# Schur–Weyl classification of nuclear spin functions

**1. On the space being classified.** Take $N$ identical nuclei of spin $s$, with angular momenta in units of $\hbar$. One nucleus has a spin space $V$ of dimension $d=2s+1$, with basis $|m\rangle$, $m=s,\dots,-s$. The nuclear spin functions form $\mathcal H=V^{\otimes N}$. A permutation $\pi\in S_N$ acts by the operator $P_\pi$ that rearranges the factors. A unitary matrix $U$ on $V$ acts as $U^{\otimes N}$, which treats all factors alike and so commutes with each $P_\pi$. Spin rotations are of this form, so their generators, the components of $\mathbf I=\sum_i\mathbf s_i$, commute with each $P_\pi$ too.

The irreducible representations $S^\lambda$ of $S_N$ are labelled by Young diagrams $\lambda=[\lambda_1,\lambda_2,\dots]$, with $N$ boxes in rows of non-increasing length. Their dimensions are $f_\lambda$ and their characters $\chi_\lambda$ are real. The single row is the symmetric representation and the single column is the sign representation.

**2. On the word "multiplicity".** Representations of a finite group are completely reducible. Collecting the copies of each $S^\lambda$ gives

$$\mathcal H=\bigoplus_\lambda S^\lambda\otimes W_\lambda ,\tag{1}$$

where permutations act on the first factor. Thus $f_\lambda$ counts the partner functions that permutations mix, and the multiplicity $\dim W_\lambda$ counts the copies. By Schur's lemma, the operators commuting with all $P_\pi$ are those of the form $\bigoplus_\lambda 1\otimes X_\lambda$, with arbitrary matrices $X_\lambda$. The components of $\mathbf I$ are among them, so each $W_\lambda$ consists of complete spin multiplets.

**3. On where SU(d) comes from.** Conjugation by $P_\pi$ permutes the factors of an operator $A_1\otimes\dots\otimes A_N$. An operator commuting with all $P_\pi$ equals its average over these conjugations, so it is a linear combination of symmetrised products. Each such product is a derivative,

$$\sum_\pi A_{\pi(1)}\otimes\dots\otimes A_{\pi(N)}=\frac{\partial^N}{\partial t_1\cdots\partial t_N}\Big(\sum_i t_iA_i\Big)^{\otimes N},$$

and therefore lies in the span of the powers $A^{\otimes N}$.

Unitary matrices suffice to span these powers. Suppose a linear functional vanishes on $(e^{iH})^{\otimes N}$ for all Hermitian $H$. It is analytic in the $d^2$ real coordinates of $H$, so it vanishes for complex coordinates as well. It then vanishes on $A^{\otimes N}$ for every invertible $A$, and by continuity for every $A$. A phase in $U$ merely rescales $U^{\otimes N}$, so we may also require $\det U=1$.

Linear combinations of the SU($d$) operators therefore produce every choice of the $X_\lambda$. No proper nonzero subspace of $W_\lambda$ is invariant under all matrices, and different blocks can be chosen independently. Hence **the nonzero $W_\lambda$ are irreducible, mutually inequivalent representations of SU($d$)**. This is Schur–Weyl duality.

**4. On which diagrams occur.** Product states with fixed numbers of nuclei in each $|m\rangle$ are permuted transitively among themselves. By Young's rule, their span contains $S^\lambda$ once for each semistandard tableau: a filling of $\lambda$ with those values of $m$, non-increasing along rows and strictly decreasing down columns. A column holds at most $d$ different values, so diagrams with more than $d$ rows are absent from (1). Every other diagram occurs, since its rows can be filled with $s,s-1,\dots$ in turn.

Let $c_\lambda(M)$ count the tableaux whose entries add up to $M$. This is the number of states with $I_z=M$ in $W_\lambda$. A multiplet of spin $I$ supplies one state at each $M=-I,\dots,I$, so the number of such multiplets in $W_\lambda$ is

$$n_\lambda(I)=c_\lambda(I)-c_\lambda(I+1).\tag{2}$$

**5. On "one diagram for each total spin".** For $s=1/2$ the diagrams are $[N-k,k]$ with $0\le k\le N/2$. Each of the $k$ columns of height two must contain $+1/2$ above $-1/2$, and adds nothing to $M$. The remaining $N-2k$ boxes of the first row contain a run of $+1/2$ followed by a run of $-1/2$. The $N-2k+1$ positions of the break give each value $M=N/2-k,\dots,-(N/2-k)$ once. By (2), $W_\lambda$ is a single multiplet with $I=N/2-k$. The correspondence is therefore one to one:

$$I\;\longleftrightarrow\;\lambda=[N/2+I,\;N/2-I].\tag{3}$$

**6. On the difference of binomials.** By (1) and (3), $f_\lambda$ equals the number of multiplets of spin $I$ in the whole of $\mathcal H$. A product state with $M=I$ has $N/2-I$ spins down, and the number of such states is a binomial coefficient. Subtracting the number with $M=I+1$, as in (2), gives

$$f_{[N/2+I,\,N/2-I]}=\binom{N}{N/2-I}-\binom{N}{N/2-I-1},\tag{4}$$

where a binomial with lower entry $-1$ is zero. For $N=3$, spin $3/2$ belongs to $[3]$ with $f=1$, and spin $1/2$ to $[2,1]$ with $f=2$.

**7. On the SU(3) dimensions.** For $s=1$ the diagrams have up to three rows. The entries $-1$ stand at the ends of rows, at most one in each column. Deleting them leaves a tableau in two symbols, of shape $[\mu_1,\mu_2]$ with $\lambda_1\ge\mu_1\ge\lambda_2\ge\mu_2\ge\lambda_3$. By note 5 this shape has $\mu_1-\mu_2+1$ fillings. Put $a=\lambda_1-\lambda_2$, $b=\lambda_2-\lambda_3$, $u=\mu_1-\lambda_2$ and $v=\lambda_2-\mu_2$. Then

$$\dim W_\lambda=\sum_{u=0}^{a}\sum_{v=0}^{b}(u+v+1)=\tfrac12(a+1)(b+1)(a+b+2).\tag{5}$$

For three nuclei, write $A_1=[3]$, $E=[2,1]$ and $A_2=[1,1,1]$. The characters of $S_3$, whose classes have 1, 3 and 2 elements, and the multiplicities from (5) are:

| Species | $\chi(e)=f$ | $\chi(12)$ | $\chi(123)$ | $(a,b)$ | $\dim W$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | (3, 0) | 10 |
| $E$ | 2 | 0 | −1 | (1, 1) | 8 |
| $A_2$ | 1 | −1 | 1 | (0, 0) | 1 |

**8. On the spins inside each multiplicity.** Evaluate the trace of $P_\pi q^{I_z}$, with $q>0$, in two ways. In the product basis, a state contributes when $m$ is constant along each cycle of $\pi$. A cycle of length $l$ therefore supplies the factor $p_l=q^l+1+q^{-l}$. By (1), the same trace is $\sum_\lambda\chi_\lambda(\pi)Z_\lambda$, with $Z_\lambda=\sum_Mc_\lambda(M)q^M$. Character orthogonality solves for $Z_\lambda$:

$$Z_{A_1}=\frac{p_1^3+3p_1p_2+2p_3}{6},\qquad Z_E=\frac{p_1^3-p_3}{3},\qquad Z_{A_2}=\frac{p_1^3-3p_1p_2+2p_3}{6}.$$

At $M=3,2,1,0$ the coefficients of $q^M$ are $(1,3,6,7)$ in $p_1^3$, $(1,1,2,1)$ in $p_1p_2$ and $(1,0,0,1)$ in $p_3$. Hence $c_{A_1}=(1,1,2,2)$, $c_E=(0,1,2,2)$ and $c_{A_2}=(0,0,0,1)$. Taking the differences (2) gives

$$\mathcal H=10\,A_1\;(I=3,1)\;\oplus\;8\,E\;(I=2,1)\;\oplus\;A_2\;(I=0).\tag{6}$$

The dimensions add up to $(7+3)+2(5+3)+1=27$.

**9. On why total spin stops fixing the diagram.** Two spins $s$ coupled to $j$ have the exchange sign $(-1)^{2s-j}$, by the symmetry of the Clebsch–Gordan coefficients. Their scalar product is $x=\mathbf s_1\cdot\mathbf s_2=\tfrac12j(j+1)-s(s+1)$. For $s=1/2$, the values $x=-3/4,\,1/4$ carry the signs $-,+$, so $P_{12}=2x+\tfrac12$. Summing over pairs gives

$$\sum_{i<j}P_{ij}=\mathbf I^2+\tfrac14N(N-4).$$

For $s=1$, the values $x=-2,-1,1$ carry the signs $+,-,+$, so $P_{12}=x^2+x-1$ contains a quadratic term. For three nuclei the sum of transpositions commutes with all permutations and acts on $S^\lambda$ as the number $3\chi_\lambda(12)/f_\lambda$. This is $3$, $0$ and $-3$ for $A_1$, $E$ and $A_2$. By (6) both $3$ and $0$ occur at $I=1$, so for spin 1 the sum is not a function of $\mathbf I^2$.

**10. On why the E weight is 8 and not 16.** Assume a Hamiltonian independent of nuclear spin, and let a spatial level span the irreducible representation $\Gamma$. The symmetrisation postulate requires the total function of identical bosons to be invariant under simultaneous permutation of positions and spins. The number of such functions is the trace of the symmetrising projector:

$$g_\Gamma=\frac1{N!}\sum_\pi\chi_\Gamma(\pi)\sum_\lambda\chi_\lambda(\pi)\dim W_\lambda=\dim W_\Gamma .\tag{7}$$

For fermions the projector includes the sign of $\pi$, which replaces $\Gamma$ on the right by its transposed diagram.

Deuterons are spin-1 bosons. A spatial $E$ pair and the 16 spin functions of species $E$ form 32 products, whose span contains 8 independent invariant combinations, one for each copy of $E$. We name the species of D₃⁺ in descending order of this weight: **ortho** ($A_1$, $g=10$), **meta** ($E$, $g=8$) and **para** ($A_2$, $g=1$).

**11. On which rotational levels take which weight.** Model D₃⁺ as a rigid equilateral triangle of side $r$, with masses $m_{\mathrm D}$ and with electronic and vibrational functions invariant under permutations. Each mass lies $r/\sqrt3$ from the centre. The moment of inertia is thus $m_{\mathrm D}r^2$ about the normal and half of that about an axis in the plane. The symmetric-top energies are

$$\varepsilon_{JK}=B\left[J(J+1)-\tfrac12K^2\right],\qquad B=\frac{\hbar^2}{m_{\mathrm D}r^2},\tag{8}$$

where $J$ is the rotational angular momentum and $K$ its component along the normal.

A cyclic relabelling turns the body frame by $2\pi/3$ about the normal and multiplies $|J,K\rangle$ by $e^{\pm2\pi iK/3}$. A transposition reverses the normal and sends $|J,K\rangle$ to $|J,-K\rangle$, up to a phase. For $K=0$ the function is a spherical harmonic of the direction of the normal, so that phase is $(-1)^J$. For $K\ne0$ the pair $\pm K$ has the characters $(2,\,0,\,2\cos(2\pi K/3))$. Comparison with the table in note 7 gives:

- $K=0$: ortho for even $J$, para for odd $J$.
- $|K|=3,6,\dots$: one ortho and one para level.
- $|K|$ not divisible by 3: one meta level.

**12. On where 16 does enter.** Assume thermal equilibrium at temperature $T$, both within and between the species. Put $y=B/k_BT$ and $w_{JK}=e^{-\varepsilon_{JK}/k_BT}$. Each level has $2J+1$ orientations in space, so the fractions of the species are

$$X_\Gamma=\frac{g_\Gamma z_\Gamma}{\sum_{\Gamma'}g_{\Gamma'}z_{\Gamma'}},\qquad z_\Gamma=\sum_{\text{levels of }\Gamma}(2J+1)\,w_{JK},\tag{9}$$

with each $E$ pair counted once. Character orthogonality gives $z_\Gamma=\tfrac16\sum_\pi\chi_\Gamma(\pi)t_\pi$, where $t_\pi$ is the Boltzmann-weighted trace of $\pi$ over the rotor states. By note 11, with $K$ running from $-J$ to $J$,

$$t_e=\sum_{J,K}(2J+1)w_{JK},\qquad t_{(12)}=\sum_J(-1)^J(2J+1)w_{J0},$$

$$t_{(123)}=\sum_{J,K}(2J+1)\cos\frac{2\pi K}{3}\,w_{JK}.$$

As $y\to0$, $t_e$ is at least $\sum_J(2J+1)^2e^{-yJ(J+1)}$, which grows as $y^{-3/2}$. The partial sums of the cosine are bounded and $w_{JK}$ increases with $|K|$. Summation by parts therefore bounds the $K$ sum in $t_{(123)}$ by a constant times $w_{JJ}\le e^{-yJ^2/2}$. Since $w_{J0}$ obeys the same bound, $t_{(123)}$ and $t_{(12)}$ grow no faster than $1/y$. Hence $z_\Gamma/t_e\to f_\Gamma/6$ and

$$X_\Gamma\to\frac{f_\Gamma g_\Gamma}{27},\qquad \text{ortho}:\text{meta}:\text{para}\to10:16:1 .\tag{10}$$

**13. Numerical illustration.** Take $m_{\mathrm D}$ = 2.014 amu and an assumed side $r$ = 0.9 Å, so that the following values belong to the rigid model. Equation (8) gives $B/k_B$ = 29.7 K. The ground level, $J=K=0$, is ortho. The lowest meta level, $J=|K|=1$, lies at $3B/2k_B$ = 44.6 K. The lowest para level, $J=1$ and $K=0$, lies at $2B/k_B$ = 59.5 K. Summing (9) gives the equilibrium percentages:

| $T$ (K) | Ortho ($I=3,1$) | Meta ($I=2,1$) | Para ($I=0$) |
|---|---|---|---|
| 10 | 97.2 | 2.70 | 0.0762 |
| 30 | 60.0 | 37.5 | 2.46 |
| 150 | 37.0 | 59.3 | 3.70 |
| Limit (10) | 37.0 | 59.3 | 3.70 |

At 10 K and 30 K the ortho species, which contains the ground level, is the most abundant. At 150 K the meta species is the most abundant, and each fraction agrees to within one part in a thousand with that species' share of the 27 spin functions in (6).

The ortho fraction falls from nearly one on warming and is overtaken by the meta fraction, while para remains the rarest species throughout. The curves are the equilibrium fractions (9) against $T$ on a logarithmic scale, for the rigid model with $m_{\mathrm D}$ = 2.014 amu and $r$ = 0.9 Å. They level off at the horizontal lines, which mark the limits (10).

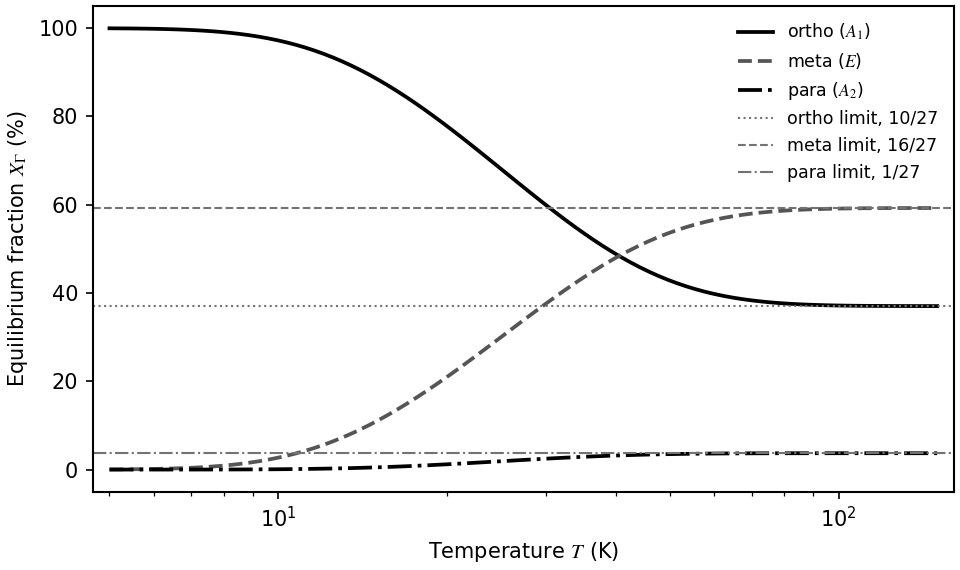

